MISSING-WEDGE ELONGATION IN AN ELEMENTAL MAP OF A NAND PILLAR
Solution key (12 marks)

QUESTION

A needle-shaped model NAND pillar lies along the tilt axis of an electron microscope. The needle and its holder allow a half-range of 90°, so every tilt from −90° to +90° is open. A first series of elemental maps is stopped at a half-range of 60°. The reconstructed volume is then multiplied by a constant, so that its total content of the mapped element equals the known total.

The volume contains a round cluster with a Gaussian density profile of assumed standard deviation b = 2.0 nm. The maps have an isotropic Gaussian blur of assumed standard deviation s = 1.0 nm.

(a) Find the elongation of the cluster image along the missing direction after the scaling, and its two central widths. [6 marks]
(b) State what the full half-range of 90° changes. [3 marks]
(c) Find the smallest half-range that keeps the elongation at or below 1.10. [3 marks]

CONVENTIONS AND PREMISES

The y axis is the tilt axis and the pillar axis. At zero tilt the beam runs along z, and x lies across it. The tilt θ runs continuously from −a to +a, with a in radians in every formula and 0 < a ≤ π/2. The missing direction is z.

The signal in each map is calibrated to equal the line integral of the element's density along the beam, apart from the blur, and the maps are free of noise. The blur along y is the same at every tilt. Each slice at fixed y can then be treated separately, if its density is taken to include the blur along y. This density is f(x, z), and its content per unit length of pillar is M.

The central widths of an image f_rec are defined by its curvature at the peak:

w_x = √[−f_rec / (∂²f_rec/∂x²)],  w_z = √[−f_rec / (∂²f_rec/∂z²)].

For a Gaussian they equal the standard deviations. The elongation is e = w_z/w_x. It is the axis ratio of the small elliptical contours around the peak.

ATTEMPT: WRONG FROM LINE W3 ONWARDS, WITH WRONG FINAL ANSWERS

W1. Before scaling, the elongation is
e = √[(a + sin a cos a)/(a − sin a cos a)] = 1.55.

W2. With S² = s² + b², the central width across the missing direction is
w_x = S √[a/(a + sin a cos a)] = 1.88 nm.

W3. "The image is e times too long along z. The same amount of the element is therefore diluted by the factor e, and the density is too low by that factor."

W4. "Scaling to the known total multiplies the density by e. This cancels the elongation: e after scaling = e/e = 1."

W5. "Hence w_z = w_x = 1.88 nm. This is the wrong answer to (a)."

W6. "Line W4 holds for every a. The full half-range therefore changes neither width, and every half-range meets the limit in (c). These are the wrong answers to (b) and (c)."

THE SYMPTOM

The result of W4 no longer contains a. It would therefore hold as a tends to zero, when the series shrinks to a single map taken along z. One map and one total would then fix the depth profile of the cluster.

A family of densities shows that they cannot. Take

f_d(x, z) = M/(2πbd) · exp[−x²/(2b²) − z²/(2d²)],

where d is any positive depth width. Integration over z gives

∫ f_d dz = M/(b√(2π)) · exp[−x²/(2b²)].

The depth width d has dropped out. Every member of the family gives the same map along z and has the same total M, yet the ratio d/b can take any positive value. Knowledge of the total adds nothing that could select d = b. 

THE FAULTY LINE

The fault is in W4. The scaling replaces f_rec(x, z) by λ f_rec(x, z), where λ is one positive constant for the whole volume. The peak value and both second derivatives are all multiplied by λ. In w_x and w_z the constant cancels, so

e after scaling = e before scaling.

The same holds for a contour at any stated fraction of the peak: both the local density and the peak carry the factor λ, so the contour stays where it was. The scaling acts on the values of the density. Elongation is a property of the positions at which those values occur.

Line W3 prepares the fault by turning a ratio of lengths into a dilution factor. The derivation below shows that the total needs no correction in the first place.

MENDED DERIVATION

Step 1: what the tilts measure.

Define the Fourier transform of the slice by

F(k_x, k_z) = ∬ f(x, z) exp[−i(k_x x + k_z z)] dx dz.

At tilt θ the coordinate across the beam is t = x cos θ + z sin θ. Let P_θ(t) be the line integral of f along the beam, without the blur across the beam. Its one-dimensional transform over t is, by the projection-slice theorem,

∫ P_θ(t) exp(−ikt) dt = F(k cos θ, k sin θ).

The blur across the beam multiplies this transform by exp(−k²s²/2). Each map thus supplies F, multiplied by this blur factor, on a line through the origin, inclined at θ to the k_x axis. As θ runs from −a to +a, these lines fill two opposite sectors centred on the k_x axis. The two sectors around the k_z axis remain empty when a < π/2.

Step 2: the reconstructed cluster.

The reconstruction keeps F in the filled sectors, multiplied by the blur factor exp(−k²s²/2), and sets it to zero in the empty ones. The Gaussian profile of the round cluster is a product of factors in x, y and z, so the blur along y affects M but not the profile of a slice in x and z. The transform of the slice is M exp(−k²b²/2). In the filled sectors the product is

F_rec = M exp(−k²S²/2),  S² = s² + b².

The inverse transform in polar coordinates, with the two opposite sectors combined, is

f_rec(x, z) = M/(2π²) ∫₋ₐ⁺ᵃ dφ ∫₀^∞ k exp(−k²S²/2) cos[k(x cos φ + z sin φ)] dk.

Step 3: the peak.

At x = z = 0 the cosine is 1. The radial integral is 1/S² and the angular integral is 2a, so

f_rec(0, 0) = M a/(π²S²).

For a = π/2 this is M/(2πS²), the peak of a round Gaussian of content M.

Step 4: the curvatures.

Two derivatives with respect to x bring down −k² cos² φ, and two with respect to z bring down −k² sin² φ. The integrals needed are

∫₀^∞ k³ exp(−k²S²/2) dk = 2/S⁴,
∫₋ₐ⁺ᵃ cos² φ dφ = a + sin a cos a,
∫₋ₐ⁺ᵃ sin² φ dφ = a − sin a cos a.

At the peak, therefore,

−∂²f_rec/∂x² = M (a + sin a cos a)/(π²S⁴),
−∂²f_rec/∂z² = M (a − sin a cos a)/(π²S⁴).

The mixed derivative contains the integral of sin φ cos φ from −a to +a. The integrand is odd, so this derivative vanishes, and the axes of the small contours lie along x and z.

Step 5: widths and elongation.

Division of the peak value by the curvatures gives

w_x = S √[a/(a + sin a cos a)],
w_z = S √[a/(a − sin a cos a)],

e = w_z/w_x = √[(a + sin a cos a)/(a − sin a cos a)].

The angular integrals are the second moments of the filled sectors along k_x and k_z, apart from a common radial factor. In this sense e is a second-moment estimate: the moments are taken in Fourier space, and they fix the curvature of the image at its peak.

The width S has cancelled from e. A point feature, with b = 0, has the same elongation as the round cluster.

Step 6: the total.

At a tilt inside the measured range, the projection of f_rec has the transform F_rec along the corresponding line. Its value at k = 0 is M, because the blur factor is 1 there. The area under this projection is the content of f_rec in the slice, integrated first along the beam and then across it. The content of each slice is thus M for every a > 0. The blur along y shifts content between slices but keeps its sum over all slices, which is the known total. The constant that matches the volume to this total is therefore

λ = ∫ M dy / ∫ M dy = 1.

The factor e used in W4 would raise the total to 1.55 times the known content. The attempt thus violates the very condition it set out to impose.

The peak density does depend on the tilt range. By Step 3 it is 2a/π times its full-range value, which is 0.667 for the first series. The dilution factor 1/e of line W3 would give 0.644. A constant chosen to restore the peak would still cancel from e.

Answer to (a).

For the half-range of 60°, the elongation after scaling is

e = 1.55,

with w_x = 1.88 nm and w_z = 2.92 nm. The widths belong to the model, since they rest on the assumed b and s. The elongation depends on the half-range alone under the stated premises.

Answer to (b).

At a = π/2 the product sin a cos a is zero. Both widths become S, and

e = 1,  w_x = w_z = 2.24 nm.

The roundness comes from the filled Fourier plane. It is present before any scaling.

No smaller half-range gives this result. The condition e = 1 requires sin a cos a = 0, and in the interval 0 < a ≤ π/2 this is met at a = π/2 alone.

Answer to (c).

Write q = sin(2a)/(2a). Then

e² = (1 + q)/(1 − q),  q = (e² − 1)/(e² + 1).

To show that e falls steadily with a, set u = 2a. The derivative of sin u/u is (u cos u − sin u)/u². Its numerator is zero at u = 0 and has the derivative −u sin u, which is negative for 0 < u < π. Hence q falls as a grows, and e falls with it. The limit on e therefore sets a smallest half-range, the root of

sin(2a)/(2a) = (e² − 1)/(e² + 1) with e = 1.10.

The root is a = 82.1°. The first series, stopped at 60°, does not meet the limit. The pillar allows the required tilts, so the remedy is to record them.

Elongation e after scaling is plotted against the half-range; it does not depend on b or s, so neither has to be fixed. The curve falls steadily, crosses the limit of 1.10 at 82.1°, and reaches the attempt's value of 1 only at the full half-range of 90°.

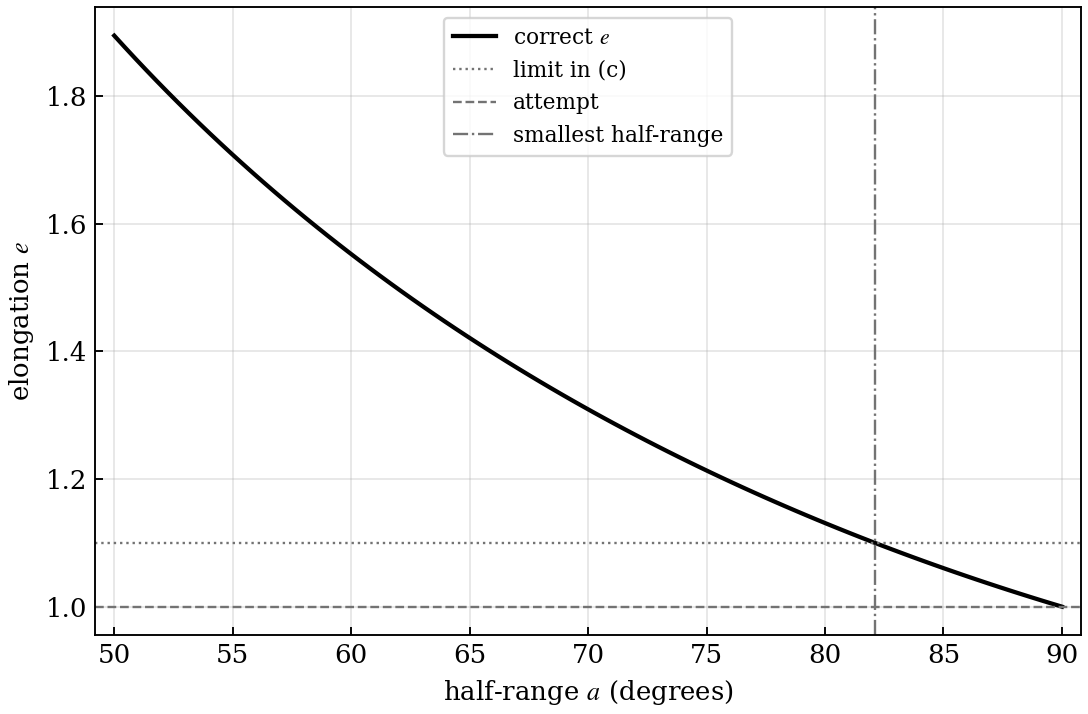

SIZE OF THE ERROR FOR THIS PILLAR

First series, half-range 60°:
Elongation: attempt 1, correct value 1.55.
Width along z: attempt 1.88 nm, correct value 2.92 nm.
The attempt understates the width of the scaled image along z by 1.04 nm, or 35.6 % of the correct value.

Full series, half-range 90°:
Elongation: attempt 1, correct value 1. The error in the elongation is zero.
Both widths: attempt 1.88 nm, carried over from the first series by line W6; correct value 2.24 nm. The attempt is too small by 15.9 %.

The agreement in the elongation at full range does not support W4. There the factor that W4 claims to remove is already 1, so this case cannot distinguish the wrong argument from the right one. A shortened series can:

Half-range 60°: correct e = 1.55, attempt 1.
Half-range 70°: correct e = 1.31, attempt 1.
Half-range 80°: correct e = 1.13, attempt 1.
Half-range 90°: correct e = 1, attempt 1.

Close to full range the error follows from a first-order expansion. With a = π/2 − δ,

e = 1 + 2δ/π + terms of order δ².

To this order, each degree missing at both ends of the tilt range adds 0.0111 to the elongation. The approach to 1 is linear in the missing angle, and scaling the total changes neither the slope nor the end point.

MARKING

(a) 2 marks for the two filled sectors, 2 for the curvatures and the elongation, 1 for the two widths, 1 for the statement that λ cancels. An answer that follows W4 loses the last mark and the mark for the widths.
(b) 1 mark for e = 1, 1 for the common width S, 1 for attributing the roundness to the complete tilt range.
(c) 1 mark for the equation in q, 1 for the proof that e falls with a, 1 for the half-range of 82.1°.